Dear Ingrid,

The exponential wings around your boron marker rest on the assumption that no atom migrates twice during the irradiation. If this is dropped, the first correction lowers the wings within three decay lengths of the marker and raises them beyond. A fit to the wings then gives too long a migration length and too small a rate, but their combination, the diffusivity, is unchanged to first order. Here is the derivation, followed by numbers for a model of your germanium experiment.

\textbf{The model.} A boron atom on a lattice site becomes mobile at rate $g$ while the proton beam is on. The mobile species has diffusivity $d_m$ and returns to a lattice site at rate $r$. All three are constant in time and uniform in depth. The marker is a thin sheet at $x=0$ with $N$ atoms per unit area, all on lattice sites at $t=0$, and the crystal extends without limit on both sides. With $S$ and $M$ for the substitutional and mobile concentrations,
\begin{equation}
\frac{\partial S}{\partial t}=-gS+rM,\qquad
\frac{\partial M}{\partial t}=d_m\frac{\partial^2 M}{\partial x^2}-rM+gS .
\end{equation}
Define the migration length and the scaled time
\begin{equation}
L=\sqrt{d_m/r},\qquad \theta=gt ,
\end{equation}
and Fourier transforms by $\hat S(k)=\int S(x)\,e^{-ikx}\,dx$, with $q=kL$. The mobile equation integrates to
\begin{equation}
\hat M(t)=g\int_0^t e^{-r(1+q^2)(t-t')}\,\hat S(t')\,dt' .
\end{equation}
I keep the premise $rt\gg1$ throughout, in the form of the limit $r\to\infty$ at fixed $g$, $t$ and $L$. The integral then samples $\hat S$ at the latest time, so that $r\hat M\to g\hat S/(1+q^2)$, while $\hat M$ itself tends to zero. Inserting this in the substitutional equation gives
\begin{equation}
\frac{d\hat S}{dt}=-g\,\frac{q^2}{1+q^2}\,\hat S,
\qquad
\hat S=N\exp\!\left(-\frac{\theta q^2}{1+q^2}\right).
\label{eq:full}
\end{equation}
Nothing has yet been assumed about the size of $\theta$.

\textbf{Where the assumption enters.} Write $q^2/(1+q^2)=1-1/(1+q^2)$ and expand the part that contains $1/(1+q^2)$:
\begin{equation}
\hat S=N e^{-\theta}\sum_{n=0}^{\infty}\frac{\theta^n}{n!}\,\frac{1}{(1+q^2)^n}.
\label{eq:poisson}
\end{equation}
The weights are Poisson probabilities for $n$ migration events. One event has the displacement distribution
\begin{equation}
K(x)=\frac{1}{2L}\,e^{-|x|/L},
\end{equation}
whose transform is $1/(1+q^2)$. Each further event multiplies the transform by the same factor, which means another convolution with $K$. If $\theta\ll1$ and we keep terms up to first order in $\theta$, what remains is
\begin{equation}
S_1(x)=N\left[(1-\theta)\,\delta(x)+\frac{\theta}{2L}\,e^{-|x|/L}\right].
\label{eq:single}
\end{equation}
This is the step at which the second migration is discarded. The exponential shape belongs to the single event, and the smallness of $\theta$ is what lets that event stand for the wings at fixed $|x|/L$.

\textbf{The first correction.} The term of second order in $\theta$ in Eq.~(\ref{eq:full}) is
\begin{equation}
\frac{N\theta^2}{2}\left[1-\frac{2}{1+q^2}+\frac{1}{(1+q^2)^2}\right].
\end{equation}
Its last part needs the distribution after two events. For $x>0$, split the convolution integral at $y=0$ and $y=x$:
\begin{equation}
\int_{-\infty}^{\infty}K(y)K(x-y)\,dy
=\frac{e^{-x/L}}{4L^2}\left(\frac L2+x+\frac L2\right)
=\frac{1}{4L}\left(1+\frac xL\right)e^{-x/L},
\end{equation}
and by symmetry $x$ becomes $|x|$ on the other side. Collecting terms,
\begin{equation}
S_2(x)-S_1(x)=N\left[\frac{\theta^2}{2}\,\delta(x)
+\frac{\theta^2}{8L}\left(\frac{|x|}{L}-3\right)e^{-|x|/L}\right],
\end{equation}
where $S_2$ is the profile through second order. Away from the marker this can be written as a relative change of the exponential:
\begin{equation}
S_2(x)=\frac{N\theta}{2L}\,e^{-|x|/L}
\left[1+\frac{\theta}{4}\left(\frac{|x|}{L}-3\right)\right],\qquad x\neq0 .
\label{eq:wing}
\end{equation}

The bracket has a simple reading. The probability of exactly one event is $\theta e^{-\theta}$, which lowers the single-event wing by the relative amount $\theta$. Atoms that have moved twice add back $\theta(1+|x|/L)/4$. The two balance at $|x|=3L$. Nearer the marker the loss wins, and farther out the gain wins.

The second term also shows that $\theta\ll1$ is not a sufficient condition at every depth. The correction is small if $\theta\,\bigl||x|/L-3\bigr|/4\ll1$, and it equals the leading term at $|x|/L=3+4/\theta$. The single-event profile is therefore a statement about fixed $|x|/L$ as $\theta\to0$.

\textbf{What it does to a fit.} Suppose you plot the logarithm of the wing against depth and draw a straight line. To first order in $\theta$, the logarithm of the bracket in Eq.~(\ref{eq:wing}) is itself linear in $|x|$, so the wing still looks exponential. The line returns apparent parameters $L'$ and $g'$, defined by
\begin{equation}
S=\frac{Ng't}{2L'}\,e^{-|x|/L'} .
\end{equation}
Comparing the slopes gives $1/L'=(1-\theta/4)/L$. Comparing the intercepts gives $g'/L'=(g/L)(1-3\theta/4)$. Hence, to first order in $\theta$,
\begin{equation}
L'=L\left(1+\frac{\theta}{4}\right),\qquad
g'=g\left(1-\frac{\theta}{2}\right),\qquad
g'L'^2=gL^2 .
\label{eq:fit}
\end{equation}
The cancellation in the last relation has a reason. Expanding Eq.~(\ref{eq:full}) at small $k$ gives the mean square displacement $2\theta L^2=2Dt$ with
\begin{equation}
D=gL^2
\end{equation}
for every value of $\theta$. An exponential wing with parameters $g'$ and $L'$ carries a mean square displacement $2g'tL'^2$, and the corrected wing has to carry the same one as before.

To undo the bias, put $\theta'=g't$ and invert Eq.~(\ref{eq:fit}) to the same order:
\begin{equation}
L=L'\left(1-\frac{\theta'}{4}\right),\qquad
gt=\theta'\left(1+\frac{\theta'}{2}\right).
\label{eq:undo}
\end{equation}

\textbf{Size for the boron marker.} Take an irradiation of 3600~s. I assume a mean waiting time $1/g$ of 20000~s, a migration length $L$ of 20~nm and a mean mobile lifetime $1/r$ of 1~s. These three are model parameters, so the results below are those of the model and not measured properties of boron in germanium. They give $\theta=$ 0.180, $rt=$ 3600 and $D=$ 0.0200~nm$^2$/s.

The sheet at $x=0$ keeps a fraction $e^{-\theta}=$ 0.835 of the atoms, against $1-\theta=$ 0.820 in the single-event formula. Of the atoms that have moved at all, 8.73\,\% have moved more than once.

To test the first correction in the wings, I also summed all migration events. Use
\begin{equation}
\frac{1}{(1+q^2)^n}=\frac{1}{(n-1)!}\int_0^\infty u^{n-1}e^{-u(1+q^2)}\,du
\end{equation}
in Eq.~(\ref{eq:poisson}) for $n\ge1$. The inverse transform of $e^{-uq^2}$ is a Gaussian in $x$, and the sum over $n$ is a modified Bessel function $I_1$:
\begin{equation}
S(x)=\frac{N e^{-\theta}}{L}\int_0^\infty
\sqrt{\frac{\theta}{u}}\;I_1\!\left(2\sqrt{\theta u}\right)
\frac{e^{-u-x^2/(4L^2u)}}{\sqrt{4\pi u}}\,du,\qquad x\neq0 .
\label{eq:bessel}
\end{equation}
Here $u$ is the total time an atom has spent mobile, in units of $1/r$. The table lists the deviation from the single-event exponential, in percent of that exponential.

\begin{center}
\begin{tabular}{cccc}
$|x|/L$ & depth from marker (nm) & first correction (\%) & all events (\%)\\
\hline
1 & 20 & $-9.00$ & $-8.54$\\
3 & 60 & $0$ & $-0.19$\\
6 & 120 & $13.50$ & $13.29$
\end{tabular}
\end{center}

The first correction thus accounts for most of the deviation at one and at six migration lengths. At three migration lengths, where it vanishes, the higher orders leave the small remainder in the last column. The depth at which the first correction would equal the leading term is 504~nm from the marker, well outside the range of the table.

The plot below shows the same deviation as a function of $|x|/L$, for the irradiation of 3600 s and for one three times as long, with $1/g$ held at 20000 s. For the shorter irradiation the first correction stays close to the sum over all events. For the longer one it clearly overstates the loss near the marker, but the change from loss to gain remains close to three migration lengths.

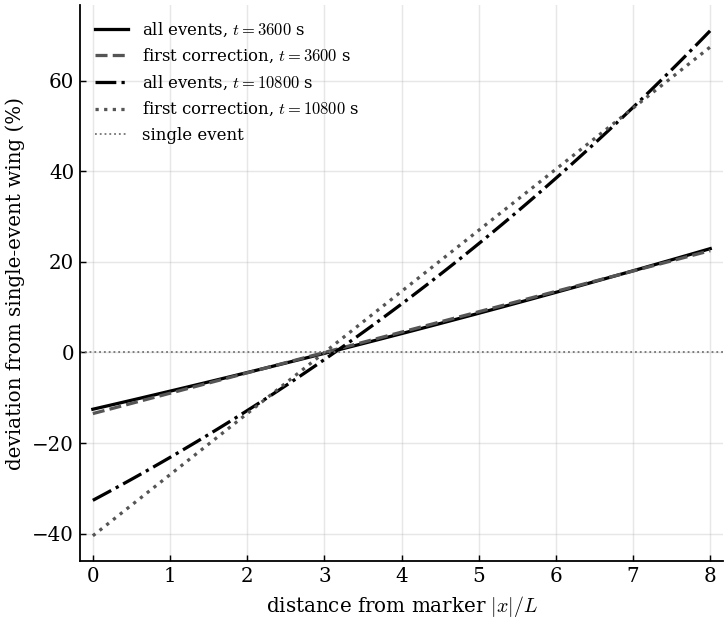

Now treat the summed profile as if it were your data. Reading it at 40~nm and 100~nm from the marker and drawing a straight line through the two logarithms gives $L'=$ 20.9~nm and $g't=$ 0.165. The migration length is too long by 4.5\,\% and the rate too small by 8.3\,\%. The product gives $g'L'^2=$ 0.0200~nm$^2$/s, which agrees with $D$ to better than one percent. Applying Eq.~(\ref{eq:undo}) to the two fitted numbers returns $L=$ 20.0~nm and $gt=$ 0.179, both closer to the values put in than the uncorrected ones.

The premise I kept can be checked with the same parameters. At $q=1$ the original pair of equations, solved at the finite value of $rt$ above, gives a transform of the total boron concentration that differs from Eq.~(\ref{eq:full}) by 14 parts per million. For this Fourier component, the second migration matters far more than the finite mobile lifetime: dropping all terms beyond first order in $\theta$ changes it by 0.43\,\%.

\textbf{Choosing the beam time.} If the bias in the fitted migration length is to stay below a relative tolerance $\eta$, Eq.~(\ref{eq:fit}) requires
\begin{equation}
t<\frac{4\eta}{g}
\end{equation}
to first order. With $\eta=$ 0.02 and the assumed waiting time, this is 1600~s. The bias in the rate is then below $2\eta$. If you need the longer irradiation to lift the wings above your background, keep it and apply Eq.~(\ref{eq:undo}) to the fit. If you want the diffusivity alone, the product $g'L'^2$ needs no correction at this order.

Yours,\\
Tomas